# Second-order quadrupolar shift and residual width under magic-angle spinning

## Conventions and result

A nucleus of half-integer spin $I\ge 3/2$ and gyromagnetic ratio $\gamma>0$ sits in a field $B_0$ along the laboratory axis $z$. Spin operators are dimensionless, energies are divided by Planck's constant $h$, and $\nu_0=\gamma B_0/2\pi$ is the Larmor frequency. The Hamiltonian is

$$H=-\nu_0I_z+H_Q,\qquad H_Q=\frac{\nu_Q}{3}\sum_{i,j}v_{ij}I_iI_j,\qquad \nu_Q=\frac{3C_Q}{2I(2I-1)}. \tag{1}$$

Here $C_Q=eQV_{ZZ}/h$, where $eQ$ is the nuclear quadrupole moment and $V_{ZZ}$ is the principal value of the electric field gradient with the largest magnitude. The tensor $v$ is the field gradient divided by $V_{ZZ}$. It is symmetric and traceless, and along its principal axes $X,Y,Z$ it has the values

$$\lambda_X=-\frac{1-\eta}{2},\qquad \lambda_Y=-\frac{1+\eta}{2},\qquad \lambda_Z=1,$$

with asymmetry parameter $0\le\eta\le1$. We abbreviate

$$\tau=\operatorname{tr}v^2=\frac32\left(1+\frac{\eta^2}{3}\right),\qquad \kappa=I(I+1),\qquad M=m(m-1).$$

The transition between the levels $m$ and $m-1$ has the frequency $E_{m-1}-E_m$, and its shift is measured from $\nu_0$. The central transition has $m=1/2$ and $M=-1/4$. Its shifts are expressed through

$$A=\frac{\nu_Q^2}{\nu_0}\left[I(I+1)-\frac34\right].$$

The sample spins at the frequency $\nu_r$ about a unit vector $\mathbf n$, which makes the angle $\theta_R$ with the unit vector $\mathbf b$ along the field. Magic-angle spinning (MAS) means $\cos^2\theta_R=1/3$, or $\theta_R$ = 54.7°. We take $\epsilon=\lVert H_Q\rVert/\nu_0\ll1$ and $\nu_r\ll\nu_0$.

Spinning makes the transition frequency $\nu(t)$ of each crystallite periodic. The signal $\exp[-2\pi i\int_0^t\nu(t')\,dt']$ is then $\exp(-2\pi i\bar\nu t)$ times a periodic function, where the bar denotes the mean over one rotor turn. The spectrum therefore consists of a centreband at $\bar\nu$ and sidebands at multiples of $\nu_r$ from it. The width of a powder line means the distance between the highest and lowest $\bar\nu$ over all orientations.

Both derivations lead to the orientation-averaged, or quadrupole-induced, shift

$$\delta\nu_{\rm iso}=-\frac{\nu_Q^2}{30\nu_0}\,\bigl[I(I+1)-3-9m(m-1)\bigr]\left(1+\frac{\eta^2}{3}\right) \tag{2}$$

and to the residual width of the central transition

$$\Delta_{\rm MAS}=\frac{(6+\eta)^2}{504}\,\frac{\nu_Q^2}{\nu_0}\left[I(I+1)-\frac34\right]. \tag{3}$$

## Route A: level shifts and Cartesian invariants

This route finds the energy levels at a fixed rotor phase by Rayleigh–Schrödinger perturbation theory and averages them directly over the rotor turn.

### A1. Energies at a fixed orientation

Insert $I_\pm=I_x\pm iI_y$ in (1) and use $\operatorname{tr}v=0$:

$$H_Q=\frac{\nu_Q}{6}\Bigl\{v_{zz}(3I_z^2-\kappa)+\bigl[w_1I_+(2I_z+1)+w_2I_+^2+\text{h.c.}\bigr]\Bigr\},$$

where h.c. is the Hermitian conjugate and

$$w_1=v_{xz}-iv_{yz},\qquad w_2=\tfrac12(v_{xx}-v_{yy})-iv_{xy}.$$

The diagonal term gives the first-order shift $-\nu_Qv_{zz}(m-\tfrac12)$, which vanishes for the central transition.

The other terms connect $m$ to $m+q$ with $q=\pm1,\pm2$. The unperturbed energies are $-m\nu_0$, so the energy denominator is $q\nu_0$. With $r_m=|\langle m+1|I_+|m\rangle|^2=\kappa-m(m+1)$, the second-order energy is

$$E_m^{(2)}=\frac{\nu_Q^2}{36\nu_0}\Bigl\{|w_1|^2\bigl[(2m+1)^2r_m-(2m-1)^2r_{m-1}\bigr]+\tfrac12|w_2|^2\bigl[r_mr_{m+1}-r_{m-1}r_{m-2}\bigr]\Bigr\}.$$

The first square bracket equals $2m(4\kappa-8m^2-1)$ and the second equals $-4m(2\kappa-2m^2-1)$. Hence

$$E_m^{(2)}=\frac{\nu_Q^2\,m}{18\nu_0}\Bigl\{|w_1|^2(4\kappa-8m^2-1)-|w_2|^2(2\kappa-2m^2-1)\Bigr\}. \tag{4}$$

Since $m^3-(m-1)^3=3M+1$, the second-order shift of the transition is

$$\delta\nu=-\frac{\nu_Q^2}{18\nu_0}\Bigl\{|w_1|^2(4\kappa-24M-9)-|w_2|^2(2\kappa-6M-3)\Bigr\}. \tag{5}$$

### A2. Invariants

For a unit vector $\mathbf e$ define $p(\mathbf e)=\mathbf e\cdot v\,\mathbf e$ and $s(\mathbf e)=\mathbf e\cdot v^2\mathbf e$. In laboratory components $p(\mathbf b)=v_{zz}$, $s(\mathbf b)=v_{zz}^2+|w_1|^2$ and $\tau=\frac32v_{zz}^2+2|w_1|^2+2|w_2|^2$. Solving for the two moduli gives

$$|w_1|^2=s-p^2,\qquad |w_2|^2=\frac\tau2-s+\frac{p^2}{4}. \tag{6}$$

These relations hold in any Cartesian frame, with $p$ and $s$ evaluated along its third axis.

### A3. Mean over a rotor turn

Take a frame $x',y',z'$ fixed in the rotor, with $z'$ along $\mathbf n$. In this frame $v$ is constant, and at the magic angle the field direction is

$$\mathbf b=\frac{1}{\sqrt3}\bigl(\sqrt2\cos\psi,\ \sqrt2\sin\psi,\ 1\bigr),$$

where the rotor phase $\psi$ advances uniformly. The mean of $b_ib_j$ is $\delta_{ij}/3$. Therefore $\overline{p(\mathbf b)}=0$, which removes the first-order shift from every centreband, and $\overline{s(\mathbf b)}=\tau/3$.

The remaining quantity is the mean of $p^2$. Written out,

$$p(\mathbf b)=\frac{2\sqrt2}{3}\bigl(v_{x'z'}\cos\psi+v_{y'z'}\sin\psi\bigr)+\frac23\Bigl(\frac{v_{x'x'}-v_{y'y'}}{2}\cos2\psi+v_{x'y'}\sin2\psi\Bigr).$$

The four trigonometric functions are orthogonal, and each has mean square $1/2$. Let $w_1'$ and $w_2'$ be the rotor-frame counterparts of $w_1$ and $w_2$, and apply (6) to them:

$$\overline{p(\mathbf b)^2}=\frac49|w_1'|^2+\frac29|w_2'|^2=\frac\tau9+\frac29s(\mathbf n)-\frac7{18}p(\mathbf n)^2=\frac{2\tau}{15}-\frac{G}{5}.$$

The last step defines

$$G(\mathbf n)=\frac{35\,p(\mathbf n)^2-20\,s(\mathbf n)+2\tau}{18}. \tag{7}$$

Equation (6) now gives $\overline{|w_1|^2}=\tau/5+G/5$ and $\overline{|w_2|^2}=\tau/5-G/20$. Inserting these in (5) yields the centreband shift

$$\overline{\delta\nu}=-\frac{\nu_Q^2}{\nu_0}\left[\frac{\kappa-9M-3}{30}\left(1+\frac{\eta^2}{3}\right)+\frac{6\kappa-34M-13}{120}\,G(\mathbf n)\right]. \tag{8}$$

### A4. Mean over the powder

For $\mathbf n$ distributed uniformly over the sphere,

$$\langle n_in_j\rangle=\frac{\delta_{ij}}3,\qquad \langle n_in_jn_kn_l\rangle=\frac{\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}}{15}.$$

It follows that $\langle s\rangle=\tau/3$ and $\langle p^2\rangle=2\tau/15$, so that $\langle G\rangle=0$. The powder mean of (8) is its first term, which is (2).

### A5. Edges of the central line

For $M=-1/4$, equation (8) reduces to

$$\overline{\delta\nu}=-A\left[\frac{1+\eta^2/3}{30}+\frac{G}{20}\right]. \tag{9}$$

Both $p$ and $s$ are linear in the squared direction cosines $n_X^2,n_Y^2,n_Z^2$, which are non-negative and add up to 1. Thus $G$ is a convex function on a triangle and takes its maximum at a corner. There $\mathbf n$ lies along a principal axis and $18G=15\lambda^2+2\tau$. The largest value belongs to $\lambda_Z=1$:

$$G_{\max}=1+\frac{\eta^2}{18}.$$

For the minimum, note that all principal values lie between $\lambda_Y$ and 1. The matrix $(1-v)(v-\lambda_Y)$ is therefore positive semidefinite, which means

$$s\le\frac{1-\eta}{2}\,p+\frac{1+\eta}{2}, \tag{10}$$

with equality for directions in the $YZ$ plane. Equation (7) then gives

$$18G\ge35p^2-10(1-\eta)p-7-10\eta+\eta^2.$$

The right side is least at $p=(1-\eta)/7$. This value is reached in the $YZ$ plane, where $p$ runs from $\lambda_Y$ to 1, so

$$G_{\min}=\frac{\eta^2-30\eta-27}{63}.$$

With these two extremes, (9) places the centreband in the interval

$$-\frac{6+\eta^2}{72}\,A\ \le\ \overline{\delta\nu}\ \le\ -\frac{(1-\eta)^2}{84}\,A. \tag{11}$$

Its length is $A\,[7(6+\eta^2)-6(1-\eta)^2]/504=A(6+\eta)^2/504$, which is (3).

### A6. Comparison with the static line

Without spinning, (5) and (6) give for the central transition

$$\delta\nu=-\frac A9\left(f-\frac\tau2\right),\qquad f=3s(\mathbf b)-\frac94p(\mathbf b)^2.$$

The function $f$ is concave in the squared direction cosines. Its minimum is at the corner with the smallest $|\lambda|$, which is $X$, and equals $3(1-\eta)^2/16$. By (10) its maximum lies at $p=(1-\eta)/3$ and equals $(1-\eta)^2/4+3(1+\eta)/2$. The difference, multiplied by $A/9$, is the static width:

$$\Delta_{\rm stat}=\frac{25+22\eta+\eta^2}{144}\,A,\qquad \frac{\Delta_{\rm stat}}{\Delta_{\rm MAS}}=\frac{7(25+22\eta+\eta^2)}{2(6+\eta)^2}. \tag{12}$$

For $\eta=0$, spinning narrows the line by the factor $175/72$ = 2.43.

## Route B: effective Hamiltonian and spherical tensors

This route starts again from (1). It averages the motion over the Larmor period and sorts the result by its rank under spatial rotations.

### B1. Effective Hamiltonian

Define the spherical components

$$T_0=\frac{3I_z^2-\kappa}{\sqrt6},\qquad T_{\pm1}=\mp\tfrac12(I_zI_\pm+I_\pm I_z),\qquad T_{\pm2}=\tfrac12I_\pm^2,$$

$$v_0=\sqrt{\tfrac32}\,v_{zz},\qquad v_{\pm1}=\mp(v_{xz}\pm iv_{yz}),\qquad v_{\pm2}=\tfrac12(v_{xx}-v_{yy})\pm iv_{xy}.$$

Then $H_Q=\sum_qH_q$ with $H_q=(\nu_Q/3)(-1)^qv_{-q}T_q$. Since $[I_z,T_q]=qT_q$, the Hamiltonian in the interaction picture of the Zeeman term is

$$\tilde H(t)=\sum_qH_q\,e^{-2\pi iq\nu_0t}.$$

Hold $v$ fixed during a Larmor period, and write the state as $e^{-iS(t)}$ times a slowly varying state, with $S$ Hermitian, periodic and of zero mean. The slow state evolves under

$$H_{\rm eff}=\tilde H-\frac{\dot S}{2\pi}+i[S,\tilde H]-\frac{i}{4\pi}[S,\dot S]+\dots$$

The oscillating terms cancel at first order if $\dot S=2\pi(\tilde H-H_0)$, that is, if

$$S=i\sum_{q\ne0}\frac{H_q}{q\nu_0}\,e^{-2\pi iq\nu_0t}.$$

A second-order addition to $S$ removes the oscillating terms of the next order in the same way. What remains at that order is the Larmor-period mean of $\frac i2[S,\tilde H]$, so

$$H_{\rm eff}=H_0+H^{(2)},\qquad H^{(2)}=-\sum_{q=1,2}\frac{[H_q,H_{-q}]}{q\nu_0}.$$

The identities $I_zI_\pm=I_\pm(I_z\pm1)$ and $I_\mp I_\pm=\kappa-I_z(I_z\pm1)$ give

$$[T_1,T_{-1}]=\tfrac12I_z(4\kappa-8I_z^2-1),\qquad [T_2,T_{-2}]=I_z(2\kappa-2I_z^2-1),$$

and therefore

$$H^{(2)}=-\frac{\nu_Q^2}{18\nu_0}\,I_z\Bigl\{v_1v_{-1}(4\kappa-8I_z^2-1)+v_2v_{-2}(2\kappa-2I_z^2-1)\Bigr\}. \tag{13}$$

### B2. Decomposition into ranks

Couple the field gradient to itself with Clebsch–Gordan coefficients in the Condon–Shortley convention:

$$W_{Lk}=\sum_q\langle2,q;2,k-q|L,k\rangle\,v_qv_{k-q},\qquad v_qv_{-q}=\sum_L\langle2,q;2,-q|L,0\rangle\,W_{L0}.$$

Exchanging the two factors multiplies a coefficient by $(-1)^L$. The $v_q$ are commuting numbers, so the odd ranks vanish and $L=0,2,4$ remain. The coefficients $\langle2,q;2,-q|L,0\rangle$ are:

| $q$ | $L=0$ | $L=2$ | $L=4$ |
|---|---|---|---|
| $0$ | $1/\sqrt5$ | $-2/\sqrt{14}$ | $6/\sqrt{70}$ |
| $\pm1$ | $-1/\sqrt5$ | $1/\sqrt{14}$ | $4/\sqrt{70}$ |
| $\pm2$ | $1/\sqrt5$ | $2/\sqrt{14}$ | $1/\sqrt{70}$ |

Insert them in (13) and subtract the eigenvalue for $m$ from that for $m-1$:

$$\delta\nu=\frac{\nu_Q^2}{18\nu_0}\left[-\frac{2c_0}{\sqrt5}W_{00}+\frac{c_2}{\sqrt{14}}W_{20}+\frac{3c_4}{\sqrt{70}}W_{40}\right], \tag{14}$$

$$c_0=\kappa-9M-3,\qquad c_2=8\kappa-36M-15,\qquad c_4=6\kappa-34M-13.$$

For the central transition $c_0$, $c_2$ and $c_4$ are 1, 8 and 6 times $\kappa-3/4$.

### B3. Dependence on orientation

In the principal frame, marked P, we have $v_0=\sqrt{3/2}$, $v_{\pm1}=0$ and $v_{\pm2}=\eta/2$. The table, together with $\langle2,2;2,0|2,2\rangle=\sqrt{2/7}$, $\langle2,2;2,0|4,2\rangle=\sqrt{3/14}$ and $\langle2,2;2,2|4,4\rangle=1$, gives the nonzero components

$$W_{00}=\frac{\tau}{\sqrt5},\qquad W^{\rm P}_{20}=\frac{\eta^2-3}{\sqrt{14}},\qquad W^{\rm P}_{2,\pm2}=\sqrt{\frac37}\,\eta,$$

$$W^{\rm P}_{40}=\frac{18+\eta^2}{2\sqrt{70}},\qquad W^{\rm P}_{4,\pm2}=\frac{3\eta}{2\sqrt7},\qquad W^{\rm P}_{4,\pm4}=\frac{\eta^2}{4}.$$

Along an axis with polar angle $\beta$ and azimuth $\alpha$ in the principal frame, $W_{L0}=\sum_kW^{\rm P}_{Lk}C_{Lk}^*(\beta,\alpha)$, where $C_{Lk}=\sqrt{4\pi/(2L+1)}\,Y_{Lk}$. The functions needed are the Legendre polynomials $C_{L0}=P_L(\cos\beta)$ and

$$C_{2,\pm2}=\sqrt{\tfrac38}\sin^2\beta\,e^{\pm2i\alpha},\quad C_{4,\pm2}=\tfrac{\sqrt{10}}{8}\sin^2\beta\,(7\cos^2\beta-1)e^{\pm2i\alpha},\quad C_{4,\pm4}=\tfrac{\sqrt{70}}{16}\sin^4\beta\,e^{\pm4i\alpha}.$$

The sums are $W_{20}=-3G_2/\sqrt{14}$ and $W_{40}=9G_4/\sqrt{70}$, with

$$G_2=\Bigl(1-\frac{\eta^2}{3}\Bigr)P_2(\cos\beta)-\eta\sin^2\beta\cos2\alpha,$$

$$G_4=\Bigl(1+\frac{\eta^2}{18}\Bigr)P_4(\cos\beta)+\frac{5\eta}{12}\sin^2\beta\,(7\cos^2\beta-1)\cos2\alpha+\frac{35\eta^2}{144}\sin^4\beta\cos4\alpha.$$

In (14) this axis is the field direction $\mathbf b$.

### B4. Spinning

A rotation mixes components of one rank among themselves. The laboratory component $W_{L0}$ is thus a sum of rotor-frame components $W_{Lk}$, each multiplied by a reduced Wigner function of $\theta_R$ and by the $k$th harmonic of the rotor phase. The terms with $k\ne0$ average to zero over a turn, and the term with $k=0$ has the weight $P_L(\cos\theta_R)$. Hence $\overline{G_L(\mathbf b)}=P_L(\cos\theta_R)\,G_L(\mathbf n)$, and (14) becomes

$$\overline{\delta\nu}=\frac{\nu_Q^2}{\nu_0}\left[-\frac{c_0}{30}\Bigl(1+\frac{\eta^2}{3}\Bigr)-\frac{c_2}{84}P_2(\cos\theta_R)\,G_2(\mathbf n)+\frac{3c_4}{140}P_4(\cos\theta_R)\,G_4(\mathbf n)\right]. \tag{15}$$

Spherical harmonics of nonzero rank have zero mean over the sphere. The powder mean of (15) is therefore the rank-0 term, which is (2), at any rotor angle.

With $P_2(x)=(3x^2-1)/2$ and $P_4(x)=(35x^4-30x^2+3)/8$, the magic angle gives

$$P_2=0,\qquad P_4=\frac18\left(\frac{35}{9}-10+3\right)=-\frac7{18}.$$

MAS removes the rank-2 term of (15), and also the mean of $H_0$, which is proportional to the rank-2 component $v_0$. It scales the rank-4 term by $-7/18$. Since $P_4\ne0$ where $P_2=0$, no fixed rotor angle removes both anisotropic terms. For the central transition the surviving one is $-AG_4/20$.

### B5. Range of the rank-4 term

Put $u=\cos^2\beta$ and $\xi=\eta(1-u)\cos2\alpha$. The orientations fill the triangle $0\le u\le1$, $|\xi|\le\eta(1-u)$, on which

$$G_4=\frac{35u^2-30u+3}{8}+\frac{\eta^2(5u-4)}{18}+\frac{5\xi(7u-1)}{12}+\frac{35\xi^2}{72}.$$

The combination $\partial_uG_4-3\,\partial_\xi G_4=5(\eta^2-9)/18$ is negative for $\eta\le1$. There is thus no stationary point inside the triangle, and the extremes lie on its sides. On the sides $\xi=\pm\eta(1-u)$,

$$G_4=\frac{\eta^2\pm30\eta-27}{63}+\frac{35}{72}(3\mp\eta)^2\left[u-\frac{9\mp5\eta}{7(3\mp\eta)}\right]^2,$$

and on the side $u=0$,

$$G_4=\frac27-\frac{2\eta^2}{9}+\frac{35}{72}\Bigl(\xi-\frac37\Bigr)^2>0.$$

The least value is $(\eta^2-30\eta-27)/63$, taken on the side with the lower sign at $u=(9+5\eta)/[7(3+\eta)]$.

All three parabolas open upward, so the greatest value is at a corner. The corner $u=1$ gives $1+\eta^2/18$. The larger of the other two is $3/8+5\eta/12+19\eta^2/72$, which lies below this by $5(3+\eta)(1-\eta)/24\ge0$. The range of $G_4$ is therefore

$$1+\frac{\eta^2}{18}-\frac{\eta^2-30\eta-27}{63}=\frac{5(6+\eta)^2}{126},$$

and multiplication by $A/20$ gives (3).

Setting $\theta_R=0$ in (15) recovers the static line. For $\eta=0$ its central transition has $\delta\nu=-A(1-u)(9u-1)/16$, which runs from $-A/9$ at $u=5/9$ to $A/16$ at $u=0$. The static width $\frac{25}{144}\,A$ and the MAS width $A/14$ again have the ratio $175/72$.

## What each route assumes

**Premises of both routes**

- Equation (1) is the whole Hamiltonian. The model contains no anisotropic shielding, dipolar coupling or relaxation.
- All sites share one $C_Q$ and one $\eta$, and each field gradient is fixed in the rotor. The rotor turns uniformly about a fixed axis.
- Frequencies are kept through order $\epsilon^2\nu_0$. Neither route uses a condition on the ratio $\nu_r/\nu_Q$.
- All orientations occur with equal weight. Equation (2) is then the mean centreband position, and it is the centre of gravity of the centreband if each crystallite contributes the same intensity to it.

For the central transition the last condition follows from equal excitation and fast spinning. The instantaneous frequency stays within the static line, so the phase of the periodic factor in the signal is bounded by $2\pi\Delta_{\rm stat}/\nu_r$. The sidebands vanish as this bound tends to zero.

**Premises of route A**

- The Zeeman levels are nondegenerate, with spacings large compared with the matrix elements of $H_Q$.
- The spin follows the instantaneous eigenstates. This is the adiabatic theorem, applied with $\nu_r\ll\nu_0$.
- The phase of a state is the time integral of its energy, and the geometric phase is dropped. An eigenvector contains admixtures of order $\epsilon$ that vary at the rate $\nu_r$, so the geometric phase grows at a rate of order $\epsilon^2\nu_r$. This is smaller than the retained order by the factor $\nu_r/\nu_0$.
- The magic angle is inserted before averaging, so (8) applies at that angle.

**Premises of route B**

- The expansion in $S$, which is of order $\epsilon$, is stopped at second order. The factors $e^{\pm iS}$ are replaced by 1 in the signal.
- The tensor $v$ is constant over a Larmor period. This drops from $\dot S$ a part of order $\epsilon\nu_r$ against the retained part of order $\epsilon\nu_0$.
- The rotor average needs no further premise. $H_{\rm eff}$ is a function of $I_z$ at every rotor phase, so its values at different times commute.
- The rotor angle is left free, so (15) applies at any $\theta_R$.

The two routes agree at each stage. Because $v_1v_{-1}=-|w_1|^2$ and $v_2v_{-2}=|w_2|^2$, the eigenvalues of (13) are the energies (4). Writing (7) in polar angles gives $G=G_4$, so (15) at the magic angle is (8).

## A model trigonal boron site

Consider a model of a trigonal $^{11}$B site, a boron atom with three oxygen neighbours, in a boron-doped oxide dielectric with randomly oriented sites. The model has $I=3/2$ and an assumed coupling constant $C_Q$ = 2.5 MHz. A threefold axis makes the two principal values perpendicular to it equal, so the symmetric site has $\eta=0$. A distorted site is given an assumed $\eta$ = 0.2. All numbers below belong to this model.

At $\nu_0$ = 128 MHz the scales are $\nu_Q=C_Q/2$ = 1.25 MHz and $A=3\nu_Q^2/\nu_0$ = 36.6 kHz. With $\nu_r$ = 20 kHz, the ratios that enter the premises are $\nu_Q/\nu_0$ = 0.00977 and $\nu_r/\nu_0$ = 1.56 × 10⁻⁴. Equations (2), (3), (11) and (12) give for the central transition:

| Quantity | Symmetric site | Distorted site |
|---|---|---|
| $\delta\nu_{\rm iso}$ (kHz) | −1.22 | −1.24 |
| $\delta\nu_{\rm iso}/\nu_0$ (ppm) | −9.54 | −9.66 |
| Lower MAS edge (kHz) | −3.05 | −3.07 |
| Upper MAS edge (kHz) | −0.436 | −0.279 |
| $\Delta_{\rm MAS}$ (kHz) | 2.62 | 2.79 |
| $\Delta_{\rm stat}$ (kHz) | 6.36 | 7.49 |
| $\Delta_{\rm stat}/\Delta_{\rm MAS}$ | 2.43 | 2.68 |

Both MAS widths are smaller than $\nu_r$, so the sidebands do not overlap the centreband.

The width of the central transition is plotted against $\eta$ for the static sample, from (12), and under MAS, from (3), at fixed $C_Q$ = 2.5 MHz and $\nu_0$ = 128 MHz. Between $\eta=0$ and $\eta=1$ the static width almost doubles, from 6.36 to 12.2 kHz, while the MAS width grows only from 2.62 to 3.56 kHz. Spinning thus narrows the line by a factor that rises from 2.43 to no more than 3.43, because the rank-4 term survives.

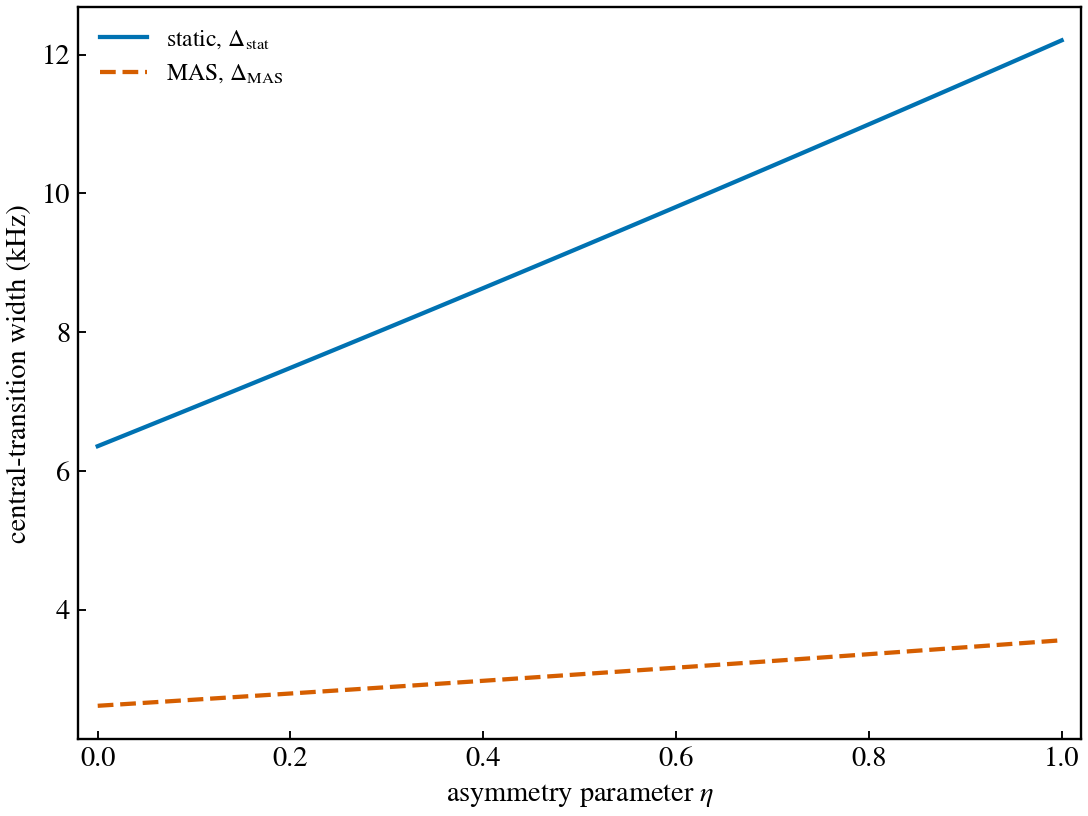

The width can also be obtained without the expansion in $\epsilon$, by diagonalising the $4\times4$ matrix (1) with the rotor axis along each of the two extremal directions of step B5. The second-order shift contains rotor harmonics up to the fourth, so five equally spaced phases suffice to average it. For the distorted site this procedure gives a width of 2.793 kHz, and (3) gives 2.793 kHz.

Neither (2) nor (3) contains $\nu_r$, so faster spinning leaves the shift and the residual width unchanged. Both are proportional to $1/\nu_0$, so doubling the field halves them in hertz and divides them by four in ppm.